# Appendix: Tail temperature and threshold voltage of an IGZO transistor from channel conductance

## Data and question

An n-channel thin-film transistor with an IGZO film is held at 300 K, with a standard uncertainty of 1 K. Its channel conductance $G=\partial I_D/\partial V_D$ at $V_D=0$ is listed below. The values are made for this exercise and rounded to three figures. Each has an independent relative standard uncertainty of 0.5 %, rounding included.

| Reading | $V_G$ (V) | $G$ (µA/V) |
|---|---|---|
| 1 | 5 | 0.392 |
| 2 | 10 | 1.42 |
| 3 | 20 | 4.54 |
| check | 15 | 2.82 |

The width-to-length ratio is $W/L=$ 10. The gate oxide is 100 nm thick and has an assumed relative permittivity of 3.9; these three values are taken without error. Sought are the tail temperature $T_t$, the threshold voltage $V_T$ and the effective mobility, each with its uncertainty.

## Model

Let $q>0$ be the elementary charge, $\phi$ the electrostatic potential in the film, $\phi_s$ its value at the oxide interface, and $Q$ and $Q_{\rm free}$ the magnitudes of the total and free electron charge per area. The densities of trapped and free electrons are

$$n_t=n_1e^{q\phi/k_BT_t},\qquad n_f=n_2e^{q\phi/k_BT},\qquad T_t>T .$$

The first law follows from a density of tail states that is exponential at all energies. A rise of $\phi$ by $\delta$ lowers the tail by $q\delta$ against the Fermi level and multiplies the Fermi integral, which converges for $T_t>T$, by $e^{q\delta/k_BT_t}$. The second law is the Boltzmann limit.

The film is treated as a half-space whose field vanishes far from the gate, where $\phi\to-\infty$. Trapped electrons alone enter Poisson's equation. With the semiconductor permittivity $\varepsilon$ and the field magnitude $\mathcal E$, one integration gives

$$\mathcal E^2=\frac{2q}{\varepsilon}\int_{-\infty}^{\phi}n_t\,d\phi'=\frac{2k_BT_t}{\varepsilon}\,n_t(\phi),$$

and Gauss's law gives

$$Q=\varepsilon\mathcal E(\phi_s)=Q_1e^{q\phi_s/2k_BT_t},\qquad Q_1=\sqrt{2\varepsilon k_BT_tn_1}.$$

The free charge follows by changing the integration variable from depth to potential:

$$Q_{\rm free}=q\int_{-\infty}^{\phi_s}\frac{n_f}{\mathcal E}\,d\phi .$$

The integrand varies as $\exp[q\phi(1/k_BT-1/2k_BT_t)]$. Hence

$$\frac{Q_{\rm free}}{Q}=\frac1m\,\frac{n_f(\phi_s)}{n_t(\phi_s)}=\frac{n_2}{m\,n_1}\left(\frac{Q}{Q_1}\right)^{m-1},\qquad m=\frac{2T_t}{T}-1 .$$

Thus $Q_{\rm free}\propto Q^m$. Let $\mu_0$ be a constant free-electron mobility, and define $\mu_{\rm eff}=\mu_0Q_{\rm free}/Q$. With $Q=C_i(V_G-V_T)$, where $C_i$ is the oxide capacitance per area and $V_T$ is constant,

$$\mu_{\rm eff}\propto(V_G-V_T)^{2(T_t/T-1)},\qquad G=\frac WL\mu_{\rm eff}C_i(V_G-V_T)=A(V_G-V_T)^m .$$

The mobility defined by the slope, $\mu_{\rm FE}=(L/WC_i)\,dG/dV_G$, equals $m\mu_{\rm eff}$ and has the same exponent.

## Inversion

Write $u_i=V_i-V_T$ for readings 1 to 3. Logarithms of conductance ratios remove $A$, and their quotient removes $m$:

$$\frac{\ln[(V_3-V_T)/(V_2-V_T)]}{\ln[(V_2-V_T)/(V_1-V_T)]}=\frac{\ln(G_3/G_2)}{\ln(G_2/G_1)} .$$

The right side is 0.903. The left side has one root at most. Its numerator and denominator are integrals of $1/(v-V_T)$ over $[V_2,V_3]$ and $[V_1,V_2]$. Their logarithmic derivatives with respect to $V_T$ are averages of $1/(v-V_T)$ over these intervals with positive weight, and the average over the upper interval is the smaller. The left side therefore falls steadily, from $(V_3-V_2)/(V_2-V_1)$ at $V_T\to-\infty$ to zero at $V_T\to V_1$. The measured quotient lies between these limits, so the root exists:

$$V_T=1.21\ \text{V}.$$

The exponent and the tail temperature follow:

$$m=\frac{\ln(G_3/G_1)}{\ln(u_3/u_1)}=1.53,\qquad T_t=\frac{T(m+1)}2=379\ \text{K}.$$

The mobility exponent is $m-1=$ 0.530. At reading 3,

$$\mu_{\rm eff}=\frac{G_3}{(W/L)C_iu_3}=0.700\ \text{cm}^2/(\text{V s}).$$

The check reading was not used. The power law predicts 2.83 µA/V there. The reading differs from this by 0.29 %, which is less than its own standard uncertainty.

The gate voltage $V_G$ is varied in the plot of $G$, with $V_T=$ 1.21 V and $m=$ 1.53 held fixed in the power law. This curve passes through readings 1 to 3 by construction, and the check reading also falls on it at the scale of the plot. The straight line keeps $\mu_{\rm eff}$ at its value for reading 3 and lies above the other readings.

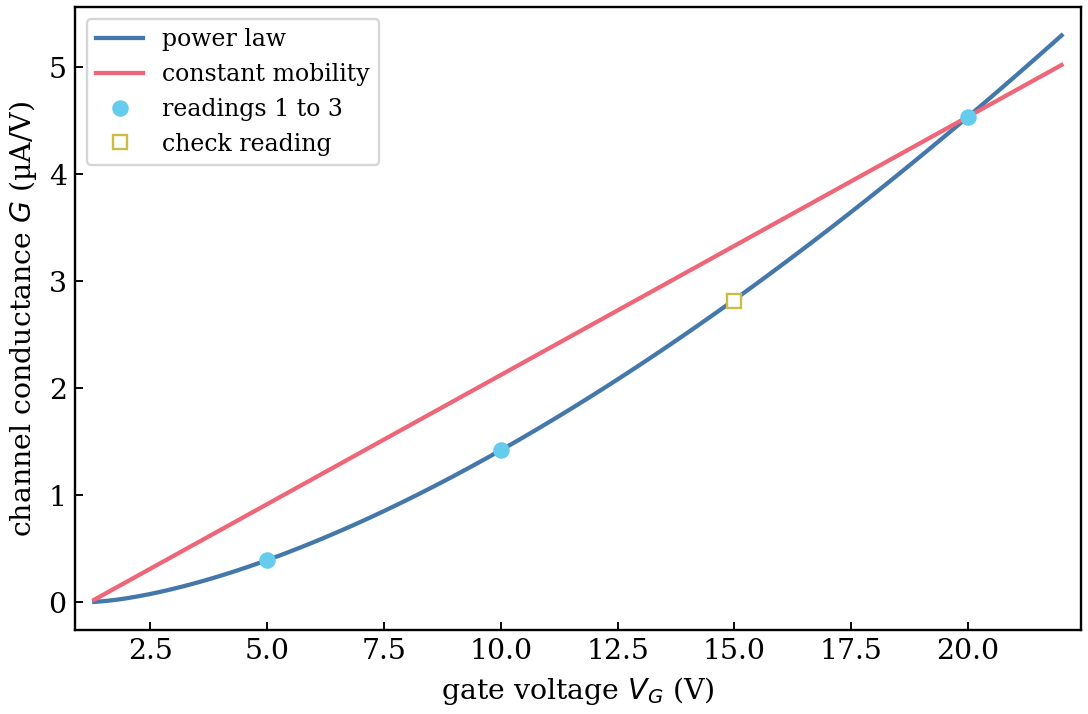

## How the errors carry through

Small changes of the data and parameters obey

$$\delta\ln G_i=\delta\ln A+\ln\!\left(\frac{u_i}{u_1}\right)\delta m-\frac m{u_i}\,\delta V_T ,$$

where $A$ is referred to the fixed voltage unit $u_1$. To isolate $\delta m$, take weights $a_i$ that are orthogonal to the first and last terms. To isolate $\delta V_T$, take weights $b_i$ orthogonal to the first two. With

$$D=\left(\frac1{u_1}-\frac1{u_3}\right)\ln\frac{u_2}{u_1}+\left(\frac1{u_2}-\frac1{u_1}\right)\ln\frac{u_3}{u_1},$$

the weights are

$$(a_1,a_2,a_3)=\frac1D\left(\frac1{u_3}-\frac1{u_2},\ \frac1{u_1}-\frac1{u_3},\ \frac1{u_2}-\frac1{u_1}\right),$$

$$(b_1,b_2,b_3)=\frac1{mD}\left(\ln\frac{u_3}{u_2},\ \ln\frac{u_1}{u_3},\ \ln\frac{u_2}{u_1}\right),$$

and $\delta m=\sum_ia_i\,\delta\ln G_i$, $\delta V_T=\sum_ib_i\,\delta\ln G_i$. Both sets of weights sum to zero, so a common relative error of all conductances changes neither $m$ nor $V_T$.

Numerically, $a=$ (0.959, −3.34, 2.38). The middle reading has the largest weight. For independent errors of relative size $\sigma$,

$$\sigma_m=\sigma\sqrt{\textstyle\sum_i a_i^2}=0.021,\qquad \sigma_{V_T}=\sigma\sqrt{\textstyle\sum_i b_i^2}=0.10\ \text{V}.$$

The two errors have the correlation coefficient

$$\rho=\frac{\sum_ia_ib_i}{\sqrt{\sum_ia_i^2\sum_ib_i^2}}=−0.98,$$

so an overestimate of $V_T$ tends to accompany an underestimate of $m$.

The error of the thermometer is independent of those of the conductances. From $T_t=T(m+1)/2$,

$$\sigma_{T_t}^2=\left(\frac T2\right)^2\sigma_m^2+\left(\frac{m+1}2\right)^2\sigma_T^2,\qquad \sigma_{T_t}=3.4\ \text{K}.$$

For the mobility at reading 3, $\delta\ln\mu_{\rm eff}=\delta\ln G_3+\delta V_T/u_3$. Inserting the weights before squaring keeps the correlation between the two terms and gives a relative uncertainty of 0.56 %.

## Consistency of the premises

**Constant threshold.** The surface potential also takes up gate voltage. By the expression for $Q$, it rises from reading 1 to reading $i$ by

$$s_i=\frac{2k_BT_t}{q}\ln\frac{u_i}{u_1},$$

which is 105 mV at reading 3 with the inferred values. Replacing $V_i$ by $V_i-s_i$ and solving again lowers $T_t$ by 1.8 K. This systematic shift is smaller than $\sigma_{T_t}$.

**Mostly trapped charge.** The conductances fix $\mu_{\rm eff}$ but not $\mu_0$. For an assumed $\mu_0=$ 20 cm²/(V s), reading 3 gives $Q_{\rm free}/Q=$ 0.035. At the interface, $n_f/n_t=mQ_{\rm free}/Q=$ 0.054. Because $T_t>T$, this ratio grows with $\phi$, so it is the largest in the film for all readings. It is below one tenth, in accord with the premise for this $\mu_0$.

## Result

Within the model and with constant $V_T$, the data give

- $T_t=$ 379 ± 3.4 K,
- $V_T=$ 1.21 ± 0.10 V,
- $\mu_{\rm eff}=$ 0.700 ± 0.0039 cm²/(V s) at $V_G=$ 20 V.

The stated uncertainties are standard uncertainties from the conductances and the thermometer; the shift from the surface potential is not included.